MINIMUM CLAMP ON-TIME SET BY RESIDUAL CHARGE

Question

A capacitor C_H, charged to V0, discharges through a resistor R_H into a supply rail of capacitance C_dd. A clamp holds the rail at V_c for a time t_on and then turns off. Find the smallest t_on for which the rail stays below a limit V_m at all later finite times. Evaluate it for a 500 V source and a processor rail of 10 nF.

Premises and conventions

P1. All voltages are measured from ground. The source is a linear capacitor C_H between ground and one end of R_H. The other end of R_H is the rail. The rail is a linear capacitor C_dd to ground. All three component values are positive constants.

P2. At t = 0 the source capacitor is at V0 and the rail is at V_c. From t = 0 to t = t_on the clamp holds the rail at V_c, taking whatever current this requires.

P3. At t = t_on the clamp turns off at once. It carries no current afterwards and does not turn on again.

P4. No supply, load, leakage path or inductance is connected to the rail or the source.

P5. The voltages satisfy V0 > V_c and V_m > V_c.

The source capacitor voltage is v_H, the rail voltage is v, and i is the current through R_H, counted positive from the source towards the rail. The abbreviation τ = R_H C_H is used throughout.

Part (a): the source voltage while the clamp is on

Current leaving the source capacitor lowers its voltage, so

C_H dv_H/dt = −i.

The rail is at V_c, so Ohm's law gives

i = (v_H − V_c)/R_H.

Let y = v_H − V_c. Because V_c is constant, dy/dt = dv_H/dt, and the two equations combine to

dy/dt = −y/τ.

Multiplication by exp(t/τ) turns this into

d[y exp(t/τ)]/dt = 0.

The bracket therefore keeps its initial value, V0 − V_c. Hence

v_H(t) = V_c + (V0 − V_c) exp(−t/τ), for 0 ≤ t ≤ t_on.   (1)

The current is

i(t) = [(V0 − V_c)/R_H] exp(−t/τ).

The rail voltage is constant in this interval, so the current C_dd dv/dt into the rail capacitor is zero. Kirchhoff's current law then sends all of i through the clamp. This current is positive by P5, so the clamp acts as a sink throughout the interval.

The charge taken by the clamp is the time integral of i:

Q_c = ∫ i dt from 0 to t_on = C_H (V0 − V_c)[1 − exp(−t_on/τ)].   (2)

At turn-off the source capacitor is still above the rail by

U = (V0 − V_c) exp(−t_on/τ).   (3)

The corresponding residual charge, measured relative to a source capacitor at V_c, is C_H U.

Part (b): the rail voltage after the clamp turns off

Let s = t − t_on be the time since turn-off. The resistor keeps the current finite, so neither capacitor voltage jumps at s = 0. The starting values are

v_H = V_c + U and v = V_c at s = 0.

The clamp current is now zero. The current leaving C_H therefore enters C_dd:

C_H dv_H/ds = −i,
C_dd dv/ds = i,
i = (v_H − v)/R_H.

Let d = v_H − v. Dividing the first equation by C_H and the second by C_dd, then subtracting, gives

dd/ds = −i (1/C_H + 1/C_dd) = −d/τ₂,

where

τ₂ = R_H C_H C_dd/(C_H + C_dd).

Since d = U at s = 0,

d(s) = U exp(−s/τ₂).

Substitution into the rail equation gives

dv/ds = [U/(R_H C_dd)] exp(−s/τ₂).

Integration from 0 to s, with v = V_c at the start, gives

v(s) = V_c + [U τ₂/(R_H C_dd)][1 − exp(−s/τ₂)].

From the definition of τ₂, the ratio τ₂/(R_H C_dd) equals C_H/(C_H + C_dd). Therefore

v(s) = V_c + [C_H U/(C_H + C_dd)][1 − exp(−s/τ₂)].   (4)

As s grows without bound the exponential tends to zero, and the rail approaches

V_∞ = V_c + C_H U/(C_H + C_dd).   (5)

Charge conservation gives the same limit independently. Adding the two capacitor equations shows that C_H v_H + C_dd v is constant after turn-off. Its initial value is C_H(V_c + U) + C_dd V_c. In the limit d = 0, both capacitors have the voltage V_∞, so

(C_H + C_dd) V_∞ = (C_H + C_dd) V_c + C_H U.

Division by C_H + C_dd reproduces (5).

Part (c): the condition for staying below V_m

While the clamp is on, v = V_c < V_m, so the limit is respected. After turn-off, dv/ds is positive because U is positive. The rail therefore rises strictly towards V_∞ and is below V_∞ at every finite s.

Two cases cover all possibilities.

Case 1: V_∞ ≤ V_m. Then v(s) < V_∞ ≤ V_m at every finite s, and the requirement is met.

Case 2: V_∞ > V_m. Since v starts below V_m and approaches a value above it, continuity makes it reach V_m at a finite time. Setting v = V_m in (4) gives that time:

s_m = −τ₂ ln[1 − (V_m − V_c)/(V_∞ − V_c)].   (6)

The fraction lies between 0 and 1, so s_m is positive and finite. The requirement is violated.

Thus the rail stays below V_m at all finite times if and only if V_∞ ≤ V_m. Equality is allowed because the rail then approaches V_m without reaching it at a finite time.

Part (d): solving for the on-time

Insert (5) into V_∞ ≤ V_m and subtract V_c:

C_H U/(C_H + C_dd) ≤ V_m − V_c.

Multiplication by the positive sum C_H + C_dd gives the condition on residual charge:

C_H U ≤ (C_H + C_dd)(V_m − V_c).   (7)

The right side is the charge needed to raise both capacitors from V_c to V_m. Both capacitances appear because the source capacitor remains connected through R_H and ends at the same voltage as the rail.

Now insert U from (3):

C_H (V0 − V_c) exp(−t_on/τ) ≤ (C_H + C_dd)(V_m − V_c).

Define the positive ratio

Λ = C_H (V0 − V_c)/[(C_H + C_dd)(V_m − V_c)].

The inequality becomes Λ ≤ exp(t_on/τ). The logarithm is an increasing function, so taking it on both sides preserves the direction of the inequality:

ln Λ ≤ t_on/τ.

Multiplication by τ > 0 gives

t_on ≥ R_H C_H ln{C_H (V0 − V_c)/[(C_H + C_dd)(V_m − V_c)]}.   (8)

An on-time cannot be negative. The complete minimum is therefore

t_min = max(0, R_H C_H ln Λ).   (9)

If Λ ≤ 1, the logarithm is zero or negative and every t_on ≥ 0 meets the requirement. The residual-charge criterion then sets no positive minimum. If Λ > 1, the minimum is positive and equals the right side of (8).

Part (e): consequences of the result

1. Rail capacitance that removes the minimum. The condition Λ ≤ 1 reads

C_H (V0 − V_c) ≤ (C_H + C_dd)(V_m − V_c).

Moving the term C_H (V_m − V_c) to the left leaves C_H (V0 − V_m) there. Division by V_m − V_c gives

C_dd ≥ C_H (V0 − V_m)/(V_m − V_c).   (10)

With a rail at or above this capacitance, the initial excess charge, shared between the two capacitors, does not bring the rail to V_m at any finite time, even for t_on = 0.

2. Source voltage at the shortest permitted on-time. When Λ ≥ 1 and t_on = t_min, equality holds in (7). Division by C_H gives U = (1 + C_dd/C_H)(V_m − V_c), and hence

v_H(t_min) = V_c + (1 + C_dd/C_H)(V_m − V_c).   (11)

Since C_dd/C_H is positive, this voltage exceeds V_m. The source capacitor therefore need not fall to V_m before the clamp turns off.

3. Charge taken by the clamp. Under the same conditions, the clamp has removed the initial excess charge less the permitted residual charge:

Q_c(t_min) = C_H (V0 − V_c) − (C_H + C_dd)(V_m − V_c).   (12)

4. A rail that starts at zero. Suppose V_c > 0, the rail is at 0 when the source is connected at voltage V_s, and the clamp draws no current until the rail reaches V_c. Up to that instant the rail gains charge C_dd V_c, all of it from C_H. The source voltage at the instant when clamping begins is therefore

V0 = V_s − C_dd V_c/C_H.

This value satisfies V0 > V_c when C_H V_s > (C_H + C_dd) V_c. Equation (9) then applies with t_on counted from the start of clamping, and

Λ = [C_H V_s/(C_H + C_dd) − V_c]/(V_m − V_c).

The symbol V0 in (8) thus denotes the source voltage when clamping begins, which differs from V_s in this case.

Part (f): numerical illustration

The source is at V0 = 500 V when clamping begins, and the processor rail has C_dd = 10 nF. The remaining parameters belong to a model circuit: an assumed source capacitance C_H = 100 pF, an assumed series resistance R_H = 1500 Ω, an assumed clamp voltage V_c = 1 V and an assumed rail limit V_m = 2 V. By P2 the rail is already at V_c when clamping begins.

Step 1. The source time constant is

τ = R_H C_H = 150 ns.

Step 2. The initial excess charge is

C_H (V0 − V_c) = 49.9 nC.

The permitted residual charge is

(C_H + C_dd)(V_m − V_c) = 10.1 nC.

Their ratio is Λ = 4.94. It exceeds 1, so a positive minimum exists. Equivalently, the capacitance bound in (10) is 49.8 nF, which is larger than the given rail capacitance.

Step 3. Equation (9) gives

t_min = τ ln Λ = 240 ns.

Step 4. At this instant the source capacitor is still at 102 V, and the clamp has taken 39.8 nC. After turn-off the residual charge raises the rail towards V_m, which it does not reach at a finite time.

Step 5. A shorter on-time confirms the direction of the inequality. For t_on = t_min/2, equation (5) gives V_∞ = 3.22 V, which is above V_m. Equation (6) puts the crossing of V_m at 88.8 ns after turn-off.

How does the minimum on-time depend on the rail capacitance? The plot shows t_min from (9) against C_dd, with V0 = 500 V, C_H = 100 pF, R_H = 1500 Ω, V_c = 1 V and V_m = 2 V held fixed. The minimum falls as C_dd grows, reaches zero at the bound (10), 49.8 nF, and remains zero for larger rail capacitances.

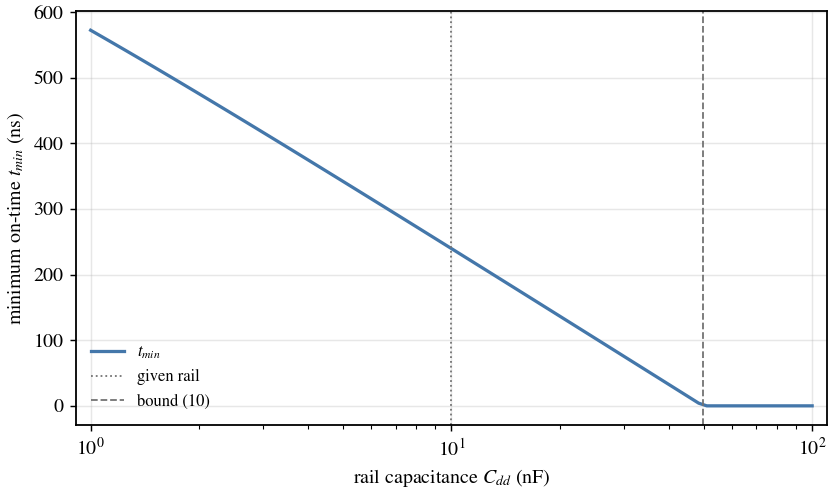

Answer: for this model circuit, the clamp must remain on for at least 240 ns.